Subject: Humidity of minimum silica loss in hydrogen

Dear colleague,

Cristobalite heated in moist hydrogen loses silicon by two reactions that respond oppositely to water:

SiO₂(s) + H₂ = SiO + H₂O,  K₁ = s x / h
SiO₂(s) + 2 H₂O = Si(OH)₄,  K₂ = q / x²

Here h, x, s and q are the equilibrium partial pressures of H₂, H₂O, SiO and Si(OH)₄. The solid is pure and has unit activity, the gases are ideal, and these two molecules are taken as the only silicon carriers. K₁ therefore has the unit of a pressure and K₂ that of an inverse pressure. Temperature and h stay fixed while x varies.

Each carrier holds one silicon atom, so the saturated gas contains P/(RT) moles of silicon per volume, with

P = s + q = K₁h/x + K₂x².

"Minimum loss" means the minimum of P.

For the numbers I take h = 0.1 bar and T = 1600 K, with assumed constants K₁ = 3 × 10⁻⁸ bar and K₂ = 5 × 10⁻⁶ bar⁻¹ at that temperature. The pressures below are those of this model silica.

1. A WRONG ATTEMPT, WITH A WRONG ANSWER

(a) More water lowers s and raises q.
(b) The sum s + q is therefore least where the two are equal, s = q.
(c) Then K₁h/x = K₂x², which gives x = (K₁h/K₂)^(1/3).

Wrong answer: x_w = 0.0843 bar, with SiO carrying half of the silicon.

2. THE SYMPTOM

Keep h fixed and multiply this humidity by 0.9. If x_w were the minimum, P would have to rise. Instead it falls from 7.114 × 10⁻⁸ bar to 6.833 × 10⁻⁸ bar.

The slope shows the same thing without numbers. Differentiating P gives

dP/dx = −K₁h/x² + 2K₂x = (2q − s)/x.

At s = q this equals q/x, which is positive. The total is still rising with humidity there, so the minimum lies on the drier side.

3. THE FAULTY LINE

Line (b) is at fault. Where a falling and a rising curve cross, the larger of the two is least. Their sum is least where the fall of one cancels the rise of the other, and that is a condition on slopes:

−ds/dx = dq/dx.

The slopes differ at the crossing because s varies as x⁻¹ and q as x². A small relative increase in x lowers s by that same fraction but raises q by twice that fraction. With s = q, the gain in hydroxide outweighs the loss of SiO.

4. THE MENDED DERIVATION

Equate the slopes:

K₁h/x² = 2K₂x
x³ = K₁h/(2K₂)

x_min = (K₁h/(2K₂))^(1/3).

The second derivative, 2K₁h/x³ + 2K₂, is positive for every x > 0. The stationary point is therefore the single minimum of P.

Multiplying the slope condition by x gives s = 2q. At the minimum, SiO carries two thirds of the silicon and Si(OH)₄ one third. The least total is

P_min = 3q = 3K₂x_min².

The water balance gives this condition a second meaning. Each SiO formed releases one H₂O, and each Si(OH)₄ formed binds two. If gas free of silicon is brought to equilibrium with the solid at fixed volume and temperature, the net water bound, expressed as a pressure, is 2q − s. This vanishes at the minimum, so the gas ends with the humidity it started with. At the wrong answer the balance is q, and the gas has lost water to the hydroxide.

Where does the least total lie relative to the crossing of s and q? The plot shows P, s and q against x for the model silica, with T = 1600 K, h = 0.1 bar and the assumed K₁ and K₂ held fixed; the points mark their values at x_min and x_w. The minimum of P lies on the drier side of the crossing, where s is still twice q.

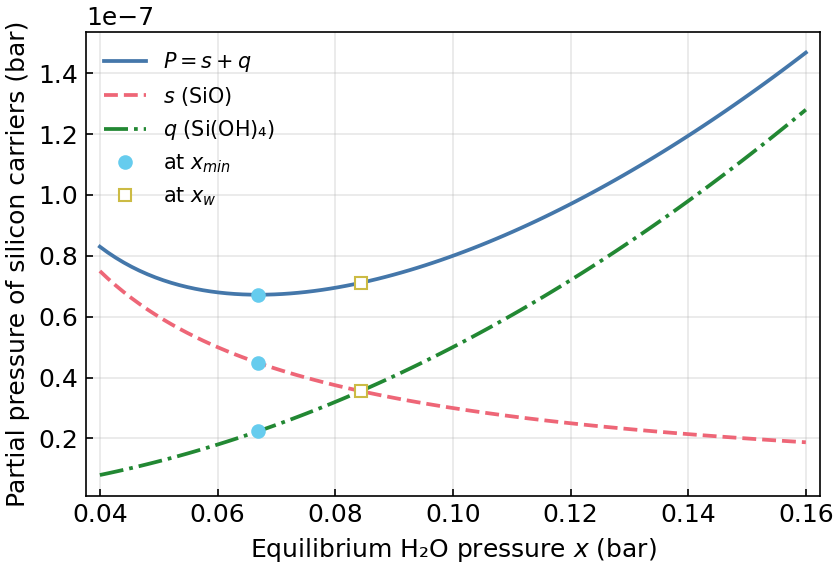

For the model silica:

x_min = 0.0669 bar
s = 4.48 × 10⁻⁸ bar
q = 2.24 × 10⁻⁸ bar
P_min = 6.722 × 10⁻⁸ bar

5. THE SIZE OF THE ERROR

The two humidities differ by a fixed factor:

x_w / x_min = 2^(1/3) = 1.260.

The wrong humidity is thus too high by 26.0 percent, or 0.0174 bar in the model.

For the loss, P at the wrong humidity is 2K₂x_w², and hence

P(x_w) / P_min = (2/3) · 2^(2/3) = 1.058.

Setting the furnace gas to x_w would therefore give a silicon pressure 5.83 percent above the minimum. The relative error is smaller in P than in x.

K₁, K₂ and h cancel from both ratios. The two percentages therefore do not depend on the assumed constants, whereas the pressures in bar do. Under the premises stated at the start, the humidity to set is x_min, and the check on it is s = 2q.